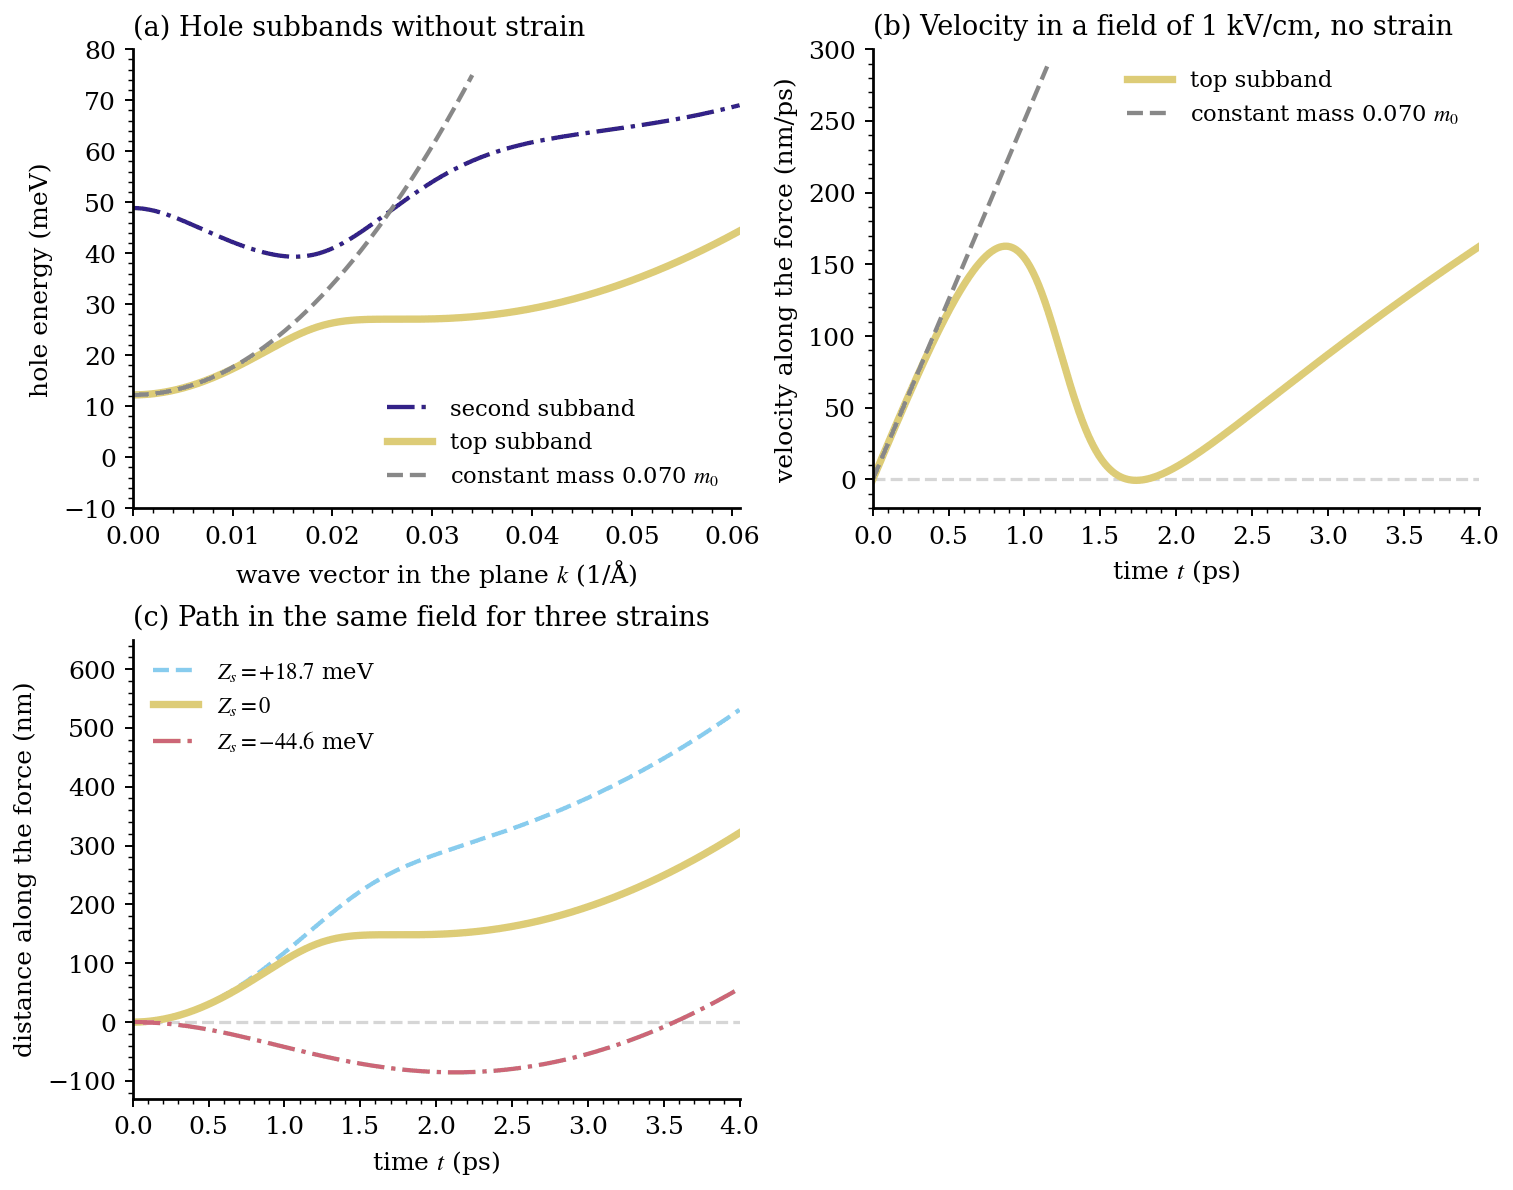

**Exercise**

The curves come from a four-band Luttinger model of holes in a hard-walled quantum well 110 Å wide. Hole energy is counted downwards from the unstrained band edge. $Z_s$ is the shear strain energy; negative values mean tension in the plane.

In panel (c), each hole starts at $k=0$ and feels a constant force $F=0.1$ meV/nm. It stays in the top subband and never scatters, so $k=\beta t$ with $\beta=0.0152$ Å⁻¹/ps.

Panel (a) shows no subband for the salmon curve, $Z_s=-44.6$ meV. Recover its main features from the path.

1. Relate the distance $x$ travelled to the subband energy $E(k)$. Test your relation on the flat stretch of the yellow curve in (a).
2. At which $k$ does the salmon hole's subband have its lowest hole energy, and how far is that from $E(0)$?
3. During which part of its backward motion does this hole have a positive effective mass along the force?
4. When the salmon curve returns to the zero line, is the hole back in its initial state? Estimate its velocity there.

**Solution**

**1.** The velocity is $v=\frac{1}{\hbar}\frac{dE}{dk}$, and the force gives $\hbar\frac{dk}{dt}=F$. Hence $\frac{dE}{dt}=Fv$, and

$$x(t)=\frac{E(k)-E(0)}{F}.$$

In (a), the yellow curve starts near 12 meV and flattens near 27 meV, around $k=0.026$ Å⁻¹. This predicts a stall at $x\approx15/0.1=150$ nm and $t\approx0.026/0.0152=1.7$ ps. Panel (c) shows just that. Each path is a subband drawn on rescaled axes.

**2.** The salmon curve bottoms out near $-85$ nm at 2.1 ps. So

$$k\approx0.0152\times2.1=0.032\ \text{Å}^{-1},$$

$$E-E(0)\approx0.1\times(-85)=-8.5\ \text{meV}.$$

The hole started on a local maximum of hole energy, not at the minimum.

**3.** The inverse mass is proportional to $d^2E/dk^2$, and so to the curvature of the path. The salmon curve bends downwards at first (negative mass), is steepest near 1 ps, then bends upwards. From about 1 to 2.1 ps the mass is positive although the hole still moves backwards: the force is braking it. The sign of the mass fixes the acceleration, not the direction of travel.

**4.** No. The return comes at about 3.6 ps, where $k\approx0.055$ Å⁻¹ instead of zero. Between 3.2 and 4.0 ps the curve rises from about $-40$ to $+55$ nm, so

$$v\approx\frac{95\ \text{nm}}{0.8\ \text{ps}}\approx120\ \text{nm/ps}.$$

The force has done no net work, and the subband energy equals its initial value, yet a hole that began at rest is now moving fast. There is no contradiction: in this subband, energy is not $\tfrac12mv^2$ with one fixed mass, so equal energies need not mean equal speeds.

Timing: a run of the calculation behind this needed 0.05 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
